# An electron turns back in a narrowing wire

An electron enters a round wire at its wide end and travels along the axis. Nothing blocks the way, and the potential inside the wire is zero everywhere, yet the electron comes back. The cause is the narrowing itself, and a short derivation tells where the turn must happen. The figure shows a model calculation for one electron energy, with two kinds of wall: impenetrable ones, and a barrier 1.018 eV high.

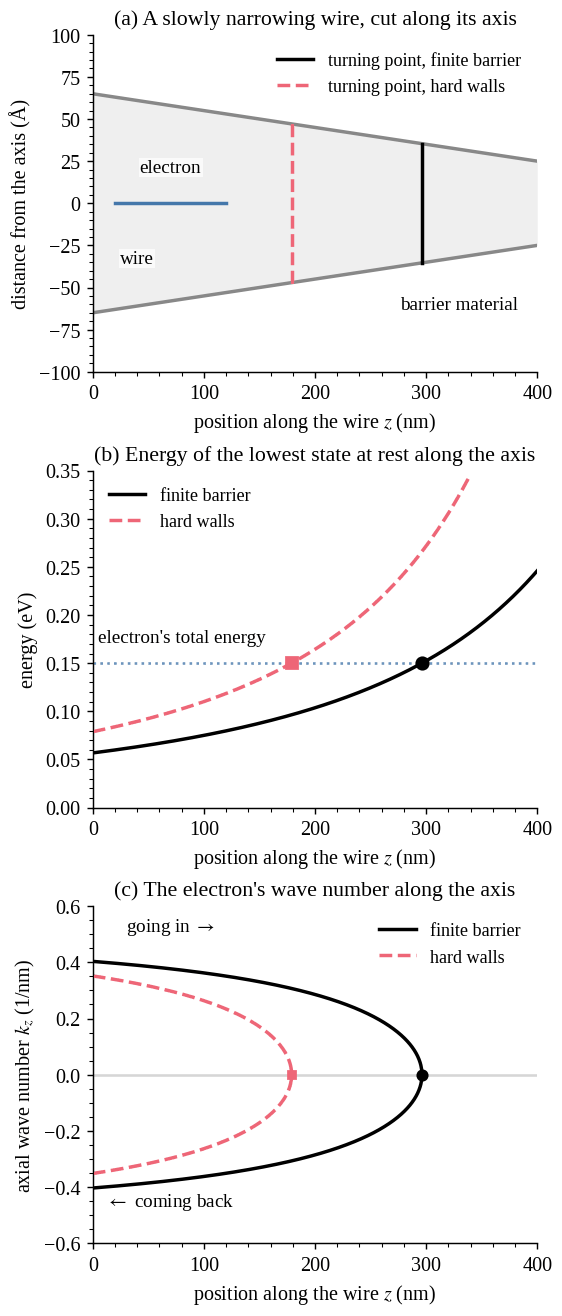

**What is conserved.** Let $E = 0.15$ eV be the total energy and $m = 0.0662\,m_0$ the electron's effective mass in the wire, with $m_0$ the free-electron mass. Inside the wire all of $E$ is kinetic, so the total wave number is fixed:

$$k=\frac{\sqrt{2mE}}{\hbar}=0.5105\ \text{nm}^{-1}.$$

It is shared between motion along the axis, $k_z$, and motion across it, $k_\perp$:

$$k_z^2+k_\perp^2=k^2 .$$

**What the walls demand.** The wire narrows slowly, so we assume that the electron stays in the lowest transverse state belonging to the local radius $R$. That state has the shape $J_0(k_\perp r)$, where $r$ is the distance from the axis and $J_0$ is the Bessel function. Hard walls require it to vanish at $r=R$. The first zero of $J_0$ lies at 2.405, hence

$$k_\perp R=2.405 \quad\text{all along the wire,}\qquad k_z=\pm\sqrt{k^2-\left(\frac{2.405}{R}\right)^2}.$$

As $R$ shrinks, $k_\perp$ takes a growing share of the fixed total. The electron turns when nothing is left for $k_z$:

$$R_\text{turn}=\frac{2.405}{k}=4.71\ \text{nm}=47.1\ \text{Å}. \qquad\blacksquare$$

**Test with hard walls.** In panel (a), the tips of the dashed line should lie 47 Å from the axis. At the entrance, where $R=6.5$ nm, the formula gives

$$k_z=\sqrt{0.2606-0.1369}=0.35\ \text{nm}^{-1},$$

which is where the upper dashed branch of panel (c) begins. Follow that branch to its marker and on to the lower branch: the electron passes through $k_z=0$ and retraces its way with the opposite sign. Panel (b) shows the same journey in energy. The gap between the dashed curve and the dotted line is what remains for axial motion, and it closes at the same $z$.

**Test with the finite barrier.** The sharing rule $k_z^2+k_\perp^2=k^2$ still holds inside the wire, so the black curve lets us measure the product $k_\perp R$ instead of assuming it. At the entrance, panel (c) gives $k_z\approx0.40\ \text{nm}^{-1}$, so

$$k_\perp R\approx\sqrt{0.2606-0.1600}\times6.5\approx2.06 .$$

At the turning point $k_\perp=k$. Read the position $z$ of the black dot in nm, find the radius there from $R=6.5-z/100$ (also in nm), and multiply by 0.5105. The product is now about 1.8.

So the product is below 2.405 from the start, and it falls on the way in. The wave leaks into the barrier with a decay length of about 5 Å, which hardly changes during the trip, while the radius shrinks. Measured against the wire, the walls become softer.

The two products also tell how large the wave is at the wall, because its value there, relative to the axis, is $J_0(k_\perp R)$. From $J_0(2.06)\approx0.2$ at the entrance it rises to $J_0(1.8)\approx0.34$ at the turn. Where the electron is squeezed hardest, its wave at the wall has a third of its height on the axis. This yielding keeps $k_\perp$ from growing as fast as $1/R$, and it carries the electron on to the black line in panel (a), well beyond the dashed one.

**What "turning" means for a wave.** Near $k_z=0$ the axial wavelength becomes very long, so the electron doesn't stop at a sharp plane. The lines in panel (a) mark where its wave changes from travelling along the axis to dying away.

Cost: a run of the calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
